# Optimal number of voting stages in a partitioned TMR chain

**The circuit.** A signal-processing chain on a satellite is built in triple modular redundancy (TMR): three copies, called lanes, process the same data. The chain is cut into $m$ equal stages. Each stage opens with majority voters, followed by the three copies of that stage's logic. The three input lines of the chain carry correct data. The receiver at the end takes the majority of the three output lines and is taken as fault-free.

**The symbols.** $P$ is the probability that one unpartitioned copy of the chain fails during the mission, and $v$ is the same for one voter. All faults are independent, a faulty block delivers wrong data, and a stage counts as failed when two or more of its output lines are wrong. Both $P$ and $v$ are small, and $F$ denotes the failure probability of the whole chain to lowest order in them.

**"Each part fails with probability $P/m$."** The $m$ parts of one copy must all survive for the copy to survive, so each part survives with probability $(1-P)^{1/m}$. Its failure probability is therefore
$$p = 1-(1-P)^{1/m} = \frac{P}{m} + O(P^2).$$

**"Two out of three."** If each lane of a stage fails with probability $q$, the stage fails with probability
$$3q^2(1-q)+q^3 = 3q^2-2q^3 .$$
To lowest order this is $3q^2$, and the $m$ stages together contribute $3mq^2$.

**"A voter costs $v$."** This holds for a chain with one voter per stage. That voter feeds all three copies, so its fault makes all three lines wrong. Then
$$F_1(m)=\frac{3P^2}{m}+mv .$$
Setting $-3P^2/m^2+v=0$ gives $m=P\sqrt{3/v}$ and $F_1=2P\sqrt{3v}$. The second derivative $6P^2/m^3$ is positive, so this is the minimum over real $m>0$.

## A wrong attempt

**The following argument is wrong.** The satellite chain has *three* voters per stage, one in each lane.

> 1. Two faulty copies in one stage defeat the vote, which contributes $m\cdot 3(P/m)^2=3P^2/m$.
> 2. Every stage also needs its voting, which fails with probability $v$. This contributes $mv$.
> 3. Hence $F=3P^2/m+mv$, with its minimum at $m=P\sqrt{3/v}$ and the value $2P\sqrt{3v}$.

With the assumed values $P=$ 0.03 and $v=$ 0.0003, the attempt asks for 3 stages and predicts a failure probability of 0.00180. Both answers are wrong for this chain.

**The symptom.** Let the logic be perfect, $P=0$. The attempt then gives $F=mv$, which is linear in $v$, so a single voter fault would have to bring the chain down. Follow such a fault. One voter sends wrong data into its own lane, and that lane's output line is wrong. The other two lines are right. The next stage's three voters each see two correct lines and restore all three lanes. In the last stage, the receiver's majority does the same. No single voter fault defeats the chain, so $F$ can have no term linear in $v$.

**The faulty line.** It is line 2. The cost $mv$ belongs to a voter shared by all lanes. Here each voter serves one lane, and its isolated fault is masked.

## The mended derivation

**What fails together.** A voter and the logic copy it feeds lie in series in one lane. The lane's output in that stage is correct when both work, so
$$q=1-(1-v)(1-P)^{1/m}=\frac{P}{m}+v+\text{higher orders}.$$
The next voters remove an isolated wrong line, so the count of wrong lanes starts afresh in each stage. Inserting $q$ into $3mq^2$ gives
$$F(m)=3m\left(\frac{P}{m}+v\right)^2=\frac{3P^2}{m}+6Pv+3mv^2 .$$

**Where the middle term comes from.** A stage holds six blocks: three voters and three logic copies. Two faults are fatal when they lie in different lanes. There are 3 such pairs of logic copies, 3 pairs of voters, and 6 mixed pairs. The mixed pairs contribute $6(P/m)v$ per stage, hence $6Pv$ in the whole chain. Replacing $mv$ by $3mv^2$ alone would lose this term. The position of the minimum would stay the same, because $6Pv$ does not depend on $m$, but its value would come out as $6Pv$, half of the correct one.

**The minimum without calculus.** Since $(P+mv)^2=(P-mv)^2+4Pmv$,
$$F(m)=12Pv+\frac{3(P-mv)^2}{m}.$$
The last term is never negative and vanishes at $mv=P$. Therefore
$$\boxed{m_{\rm opt}=\frac{P}{v},\qquad F_{\rm min}=12Pv .}$$
At the optimum each voter is as likely to fail as the piece of logic it feeds, $P/m=v$.

**"But $m$ is an integer."** One more stage changes the failure probability by
$$F(m+1)-F(m)=3v^2-\frac{3P^2}{m(m+1)} .$$
Adding a stage helps as long as $m(m+1)<P^2/v^2$. The best integer is thus the smallest $m\ge1$ with $m(m+1)\ge P^2/v^2$. If $P/v$ is itself an integer, it meets this condition and its predecessor does not, so it is the best choice.

## The size of the error

**Two different errors.** The attempt misstates the failure probability of the circuit it proposes, and it proposes the wrong circuit. Write $u=\sqrt{3v}$. At the attempted stage number $m=P\sqrt{3/v}$ the mended formula gives
$$F=Pu(1+u)^2,$$
whereas the attempt claims $2Pu$. The true minimum is $12Pv=4Pu^2$. Building the attempted circuit therefore raises the failure probability above the minimum by the factor
$$\frac{Pu(1+u)^2}{4Pu^2}=\frac{(1+u)^2}{4u}.$$

**The satellite chain.** The same assumed $P$ and $v$ give the values below for this model. The chain is taken to be divisible into either number of equal stages.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Number of stages | 3 | 100 |
| Failure probability stated for its own optimum | 0.00180 | 1.08 × 10⁻⁴ |
| Failure probability from the mended formula | 9.55 × 10⁻⁴ | 1.08 × 10⁻⁴ |

The attempt's predicted failure probability is 16.7 times the attainable minimum. A chain built with its stage number fails with 8.84 times the minimum probability. The stage number itself is too small by a factor of 33.3.

The failure probability $F$ to lowest order is plotted against the number of stages $m$, treated as continuous, for the wrong attempt and the mended formula, with $P=$ 0.03 and $v=$ 0.0003 held fixed. The attempt's curve turns upward after 3 stages, while the mended one keeps falling until 100 stages.

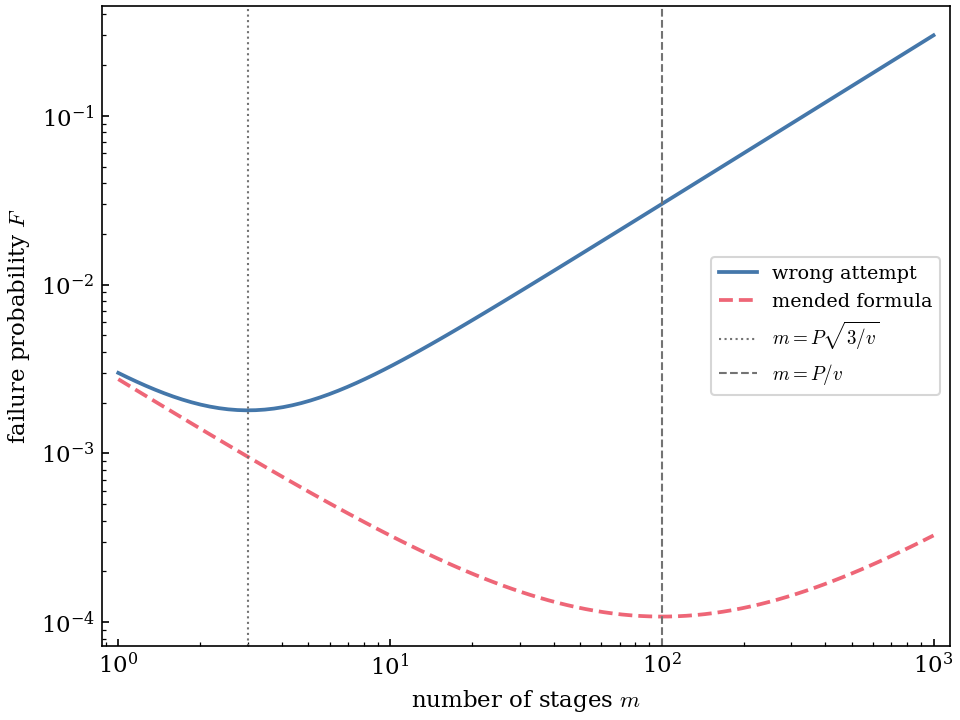

**A check on the lowest order.** Without expansion, the failure probability is $1-(1-3q^2+2q^3)^m$ with $q=1-(1-v)(1-P)^{1/m}$. It gives 9.66 × 10⁻⁴ for the attempted stage number and 1.10 × 10⁻⁴ for the mended one. Each lies within 2 percent of the corresponding value from the mended formula.